# Reverse-bias slope in thermionic-field emission: limits and scaling

**Problem.** A metallic silicide forms a contact to uniformly doped n-type silicon. The model is set up for CoSi₂ on n-Si with ionised donor density $N$ = 5 × 10¹⁸ cm⁻³ at $T$ = 300 K. Find how the reverse current grows with bias, determine the limits of the slope and locate the crossovers.

**Conventions.** $q>0$ is the elementary charge, $k$ the Boltzmann constant, and $V_r>0$ a reverse bias. Energies $E$ belong to motion normal to the interface and are measured from the conduction-band edge in the neutral semiconductor. The barrier $\phi_B$ is an energy measured from the metal Fermi level. In the neutral semiconductor the band edge lies $\xi$ above the semiconductor Fermi level. Hence the total band bending and the metal Fermi energy are

$$E_b=\phi_B+qV_r-\xi,\qquad E_F=E_b-\phi_B=qV_r-\xi .$$

**Premises.** The depletion layer has constant charge density $qN$ and a sharp edge. Image-force lowering is left out, so $\phi_B$ does not depend on bias. The tunnelling mass $m$ is constant. The transmission is $P=e^{-S}$ below the barrier top, with the semiclassical action $S$, and $P=1$ above it. $J$ denotes the emission from metal to semiconductor,

$$J=\frac{A T}{k}\int_0^\infty P(E)\,\ln\!\left[1+e^{-(E-E_F)/kT}\right]dE ,$$

with a constant Richardson factor $A$.

## (a) Dimensional analysis

*Which combinations can control the slope?*

**Solution.** With depletion width $W$, the band edge is

$$U(x)=\frac{K}{2}(W-x)^2,\qquad K=\frac{q^2N}{\varepsilon},\qquad E_b=\frac{KW^2}{2}.$$

The constants $K$, $m$ and $\hbar$ form one energy, $\hbar\sqrt{K/m}$. Half of it is the tunnelling energy

$$E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .$$

Put $s=E/E_b$ and $v=1-x/W$. The action becomes

$$S=\frac{2}{\hbar}\int\sqrt{2m(U-E)}\,dx=\frac{E_b}{E_{00}}\,g(s),\qquad g(s)=2\int_{\sqrt s}^{1}\sqrt{v^2-s}\,dv ,$$

$$g(s)=\sqrt{1-s}-s\,\operatorname{arcosh}\frac1{\sqrt s}.$$

At fixed $s$ the action is proportional to $E_b$. If the supply is a Boltzmann factor, the whole exponent is linear in $E_b$ once it has been optimised over $s$. Its slope then depends on $E_{00}$ and $kT$, and neither $\phi_B$ nor $V_r$ enters:

$$E_r=kT\,F(x),\qquad x\equiv\frac{E_{00}}{kT}.$$

From here on, $x$ is this ratio.

## (b) The slope

*Derive $F$.*

**Solution.** For $E-E_F\gg kT$ the supply is $e^{-(E-E_F)/kT}$. The integrand is $e^{-\Phi}$ with

$$\Phi=\frac{E-E_F}{kT}+\frac{E_b}{E_{00}}g(s).$$

Since $g'(s)=-\operatorname{arcosh}(1/\sqrt s)$, the condition $d\Phi/dE=0$ gives

$$\operatorname{arcosh}\frac1{\sqrt{s_m}}=x,\qquad E_m=\frac{E_b}{\cosh^2x}.$$

The second derivative $g''(s)=1/(2s\sqrt{1-s})$ is positive, so this is the minimum of $\Phi$ and the maximum of the integrand. Insertion makes the two terms in $E_m$ cancel:

$$-\Phi_m=-\frac{\phi_B}{kT}+E_b\left(\frac1{kT}-\frac{\tanh x}{E_{00}}\right).$$

Therefore the main growth is

$$J\propto e^{qV_r/E_r},\qquad \boxed{E_r=\frac{E_{00}}{E_{00}/kT-\tanh(E_{00}/kT)}} .$$

The Gaussian width of the emitted distribution follows from $\Phi''$:

$$\sigma=\frac{\sqrt{2E_{00}E_b\tanh x}}{\cosh x}.$$

The Gaussian integral contributes a factor proportional to $\sqrt{E_b}$. With this prefactor the local slope is

$$\frac{d\ln J}{d(qV_r)}=\frac1{E_r}+\frac1{2E_b}.$$

The relative correction from the prefactor is $E_r/(2E_b)$, which falls as the bias rises.

## (c) Weak and strong tunnelling

*Expand $E_r$ for small and large $x$, with corrections.*

**Solution.** For small $x$,

$$x-\tanh x=\frac{x^3}{3}-\frac{2x^5}{15}+\frac{17x^7}{315}-\dots$$

Division gives

$$E_r=\frac{3(kT)^3}{E_{00}^2}+\frac{6}{5}kT-\frac{E_{00}^2}{175\,kT}+\dots$$

In the original parameters the leading term is

$$E_r\simeq\frac{12\,m\varepsilon(kT)^3}{q^2\hbar^2N}.$$

It scales as $T^3$, $N^{-1}$, $m$ and $\varepsilon$.

For large $x$, $\tanh x=1-2e^{-2x}+\dots$, so

$$\frac{E_r}{kT}=\frac{x}{x-1}-\frac{2x\,e^{-2x}}{(x-1)^2}+\dots=1+\frac1x+\frac1{x^2}+\dots$$

The leading term is $kT$, independent of $N$, $m$ and $\varepsilon$. The first correction is $(kT)^2/E_{00}$, which scales as $T^2N^{-1/2}$.

Between the limits, differentiation at fixed $E_{00}$ gives the local temperature exponent

$$p_T=\frac{\partial\ln E_r}{\partial\ln T}=\frac{x\tanh^2x}{x-\tanh x}.$$

It tends to 3 for small $x$ and to 1 for large $x$. It is positive because $\tanh x<x$, so $E_r$ rises with temperature. From $E_r=kT\,F(x)$ and $x\propto N^{1/2}/T$ follows

$$p_N=\frac{\partial\ln E_r}{\partial\ln N}=\frac{1-p_T}{2}.$$

The exponents for $m$ and $\varepsilon$ are both $-p_N$.

## (d) Crossover in doping and temperature

*Where do the two limiting laws meet?*

**Solution.** Setting $3(kT)^3/E_{00}^2=kT$ gives $E_{00}=\sqrt3\,kT$, hence

$$N_\times=\frac{12\,m\varepsilon(kT)^2}{q^2\hbar^2},\qquad T_\times=\frac{E_{00}}{\sqrt3\,k}.$$

At this point the full formula gives $E_r/kT$ = 2.18, while each limiting law gives 1. The local exponent passes through the midpoint $p_T=2$ at $x$ = 1.61.

## (e) Small band bending: the thermionic side

*When does the exponential law begin, and what precedes it?*

**Solution.** The Gaussian lies below the barrier top if $E_b-E_m=E_b\tanh^2x$ exceeds $\sigma$. Squaring this condition gives

$$E_b>E_{\rm low}=\frac{2E_{00}\cosh x}{\sinh^3x}.$$

For small $x$ this becomes $E_{\rm low}\simeq2(kT)^3/E_{00}^2\simeq\frac23E_r$. In weak tunnelling the exponential law therefore starts when the band bending is comparable with $E_r$ itself.

Far below this bound, take $E_{00}\ll E_b\ll(kT)^3/E_{00}^2$. Electrons then tunnel close to the top. With $\delta=E_b-E$ and $\delta\ll E_b$,

$$S\simeq\frac{2\,\delta^{3/2}}{3E_{00}\sqrt{E_b}} .$$

The relevant $\delta$ is of order $(E_{00}^2E_b)^{1/3}$, which is small against both $E_b$ and $kT$. The Boltzmann factor is therefore constant over this range at leading order. Relative to the emission over the top, $J_{\rm th}$, the current is

$$\frac{J}{J_{\rm th}}=1+\frac1{kT}\int_0^\infty e^{-S}d\delta=1+\Gamma\!\left(\tfrac53\right)\left(\frac32\right)^{2/3}\frac{(E_{00}^2E_b)^{1/3}}{kT}.$$

The first tunnelling correction thus grows as $E_b^{1/3}$, and the exponential growth has not yet set in.

## (f) Large bias: the field-emission side

*When does the exponential law end, and what replaces it?*

**Solution.** The energy of maximum emission lies above the metal Fermi level by

$$E_m-E_F=\phi_B-E_b\tanh^2x .$$

It reaches the Fermi level when $E_b=\phi_B\coth^2x$, that is, at

$$qV_r^*=\xi+\frac{\phi_B}{\sinh^2x}.$$

A margin of one width, $E_m-E_F>\sigma$, gives a quadratic inequality in $\sqrt{E_b}$. Its solution is

$$E_b<E_{\rm up}=\phi_B\coth^2x\left(\sqrt{1+d^2}-d\right)^2,\qquad d^2=\frac{E_{00}}{\phi_B\sinh 2x}.$$

The limits of the bias scale are

$$\frac{\phi_B}{\sinh^2x}\simeq\phi_B\left(\frac{1}{x^2}-\frac13\right)\ (x\ll1),\qquad \frac{\phi_B}{\sinh^2x}\simeq4\phi_Be^{-2x}\ (x\gg1).$$

For strong tunnelling the interval $0<qV_r-\xi<\phi_B/\sinh^2x$ therefore closes exponentially. The limit $E_r\to kT$ describes a shrinking range of bias there.

Beyond $V_r^*$ the integrand falls off exponentially on both sides of the Fermi level. Below it the action increases. Above it the Boltzmann factor falls faster than the transmission rises. The leading exponent is $-S(E_F)$, and differentiation with respect to $E_b$ gives

$$\frac{d\ln J}{d(qV_r)}\simeq\frac{y-\tanh y}{E_{00}},\qquad \tanh y=\sqrt{\frac{\phi_B}{E_b}} .$$

This has the form of $1/E_r$ with $x$ replaced by $y$. At $V_r^*$ one has $y=x$, so the leading slope is continuous. At higher bias $y<x$ and the slope decreases. For $E_b\gg\phi_B$,

$$\frac{d\ln J}{d(qV_r)}\simeq\frac1{3E_{00}}\left(\frac{\phi_B}{E_b}\right)^{3/2}\left[1+\frac35\frac{\phi_B}{E_b}+\dots\right].$$

## (g) Numbers for the contact

*Evaluate the slope and the crossovers.*

**Solution.** The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The assumed model parameters are a tunnelling mass of 0.2 free-electron masses, a barrier $\phi_B$ = 0.6 eV and $\xi$ = 0.04 eV. The results below belong to this model contact.

| Quantity | Value |
|---|---|
| $kT$ | 25.9 meV |
| $E_{00}$ | 27.1 meV |
| $x=E_{00}/kT$ | 1.05 |
| $E_r$, full formula | 101 meV |
| $E_r$, leading weak-tunnelling term | 70.4 meV |
| $E_r$, first two weak-tunnelling terms | 101 meV |
| local exponent $p_T$ | 2.39 |
| local exponent $p_N$ | −0.697 |
| $N_\times$ at this temperature | 1.36 × 10¹⁹ cm⁻³ |
| $T_\times$ at this doping | 182 K |

The doping lies below $N_\times$, on the weak-tunnelling side. The leading term alone differs from the full formula by −30.5 %, and the sum of two terms by 0.153 %. The $\frac65kT$ correction is therefore needed here. By the main exponential, one decade of current takes $E_r\ln10/q$ = 0.233 V.

**Bias window.** The lower bound is $E_{\rm low}$ = 0.0442 eV. The band bending at zero bias, 0.560 eV, already exceeds it. The one-width margin at the Fermi level ends at $V_r$ = 0.234 V, and the maximum reaches the Fermi level at $V_r^*$ = 0.422 V.

**Doping dependence.** The next table keeps $T$, $m$, $\varepsilon$ and $\phi_B$ fixed.

| $N$ (cm⁻³) | $x$ | $E_r$ (meV) | $E_{\rm low}$ (eV) | $\phi_B/\sinh^2x$ (eV) |
|---|---|---|---|---|
| 5.00 × 10¹⁶ | 0.105 | 7070 | 4.69 | 54.2 |
| 5 × 10¹⁸ | 1.05 | 101 | 0.0442 | 0.382 |
| 5.00 × 10²⁰ | 10.5 | 28.6 | 1.65 × 10⁻⁹ | 1.83 × 10⁻⁹ |

In the first row $E_{\rm low}$ exceeds $\phi_B$, so a contact of that doping starts on the thermionic side. In the last row the bias scale for reaching the Fermi level is below $kT$, so field emission takes over almost as soon as $qV_r$ exceeds $\xi$.

How closely does $E_r$ follow its two limiting laws as the doping changes? The plot shows the full formula and both leading terms against $N$, at $T$ = 300 K with a tunnelling mass of 0.2 free-electron masses and a dielectric constant of 11.7. The full curve stays above both laws and bends gradually from the weak-tunnelling line towards $kT$; at $N_\times$, where the two laws meet, it lies a factor of 2.18 above them.

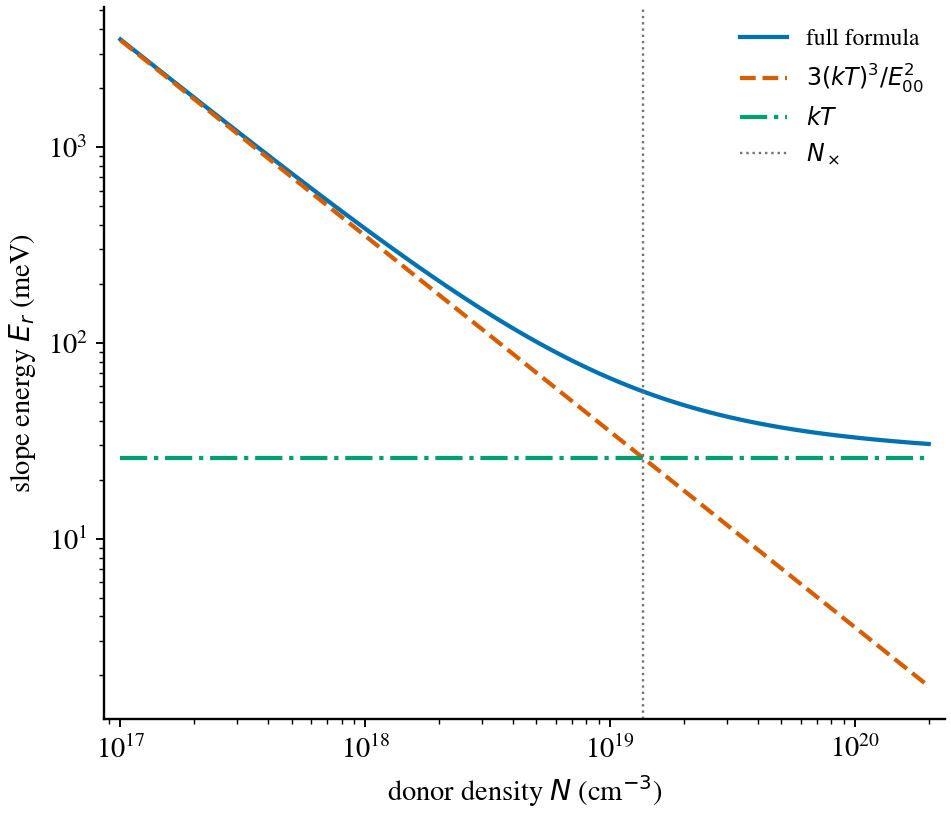

**Check against the current integral.** The integral for $J$, with the full logarithmic supply and the emission over the top, is evaluated at $V_r\pm$ 0.01 V. The difference of $\ln J$ gives the local slope.

| $V_r$ (V) | Regime | Leading slope (1/eV) | Slope from the integral (1/eV) |
|---|---|---|---|
| 0.1 | thermionic-field | 9.88 | 10.4 |
| 1 | field emission | 3.87 | 3.85 |

At 0.1 V the maximum lies 0.197 eV above the Fermi level and the width is $\sigma$ = 0.104 eV, so the margin is met. The slope from the integral differs from $1/E_r$ by 5.26 %. At 1 V it differs from the field-emission formula by −0.557 %. These differences contain the prefactors, which the leading exponents omit.

## Summary of regimes

| Condition | Growth of the reverse current |
|---|---|
| $x\ll1$, $E_{00}\ll E_b\ll(kT)^3/E_{00}^2$ | thermionic, with a correction proportional to $E_b^{1/3}$ |
| $E_b>E_{\rm low}$ and $E_m-E_F>\sigma$, with $qV_r\ge\xi$ | $e^{qV_r/E_r}$, with prefactor $\sqrt{E_b}$ |
| $E_b>\phi_B\coth^2x$ | leading slope $(y-\tanh y)/E_{00}$, decreasing with bias |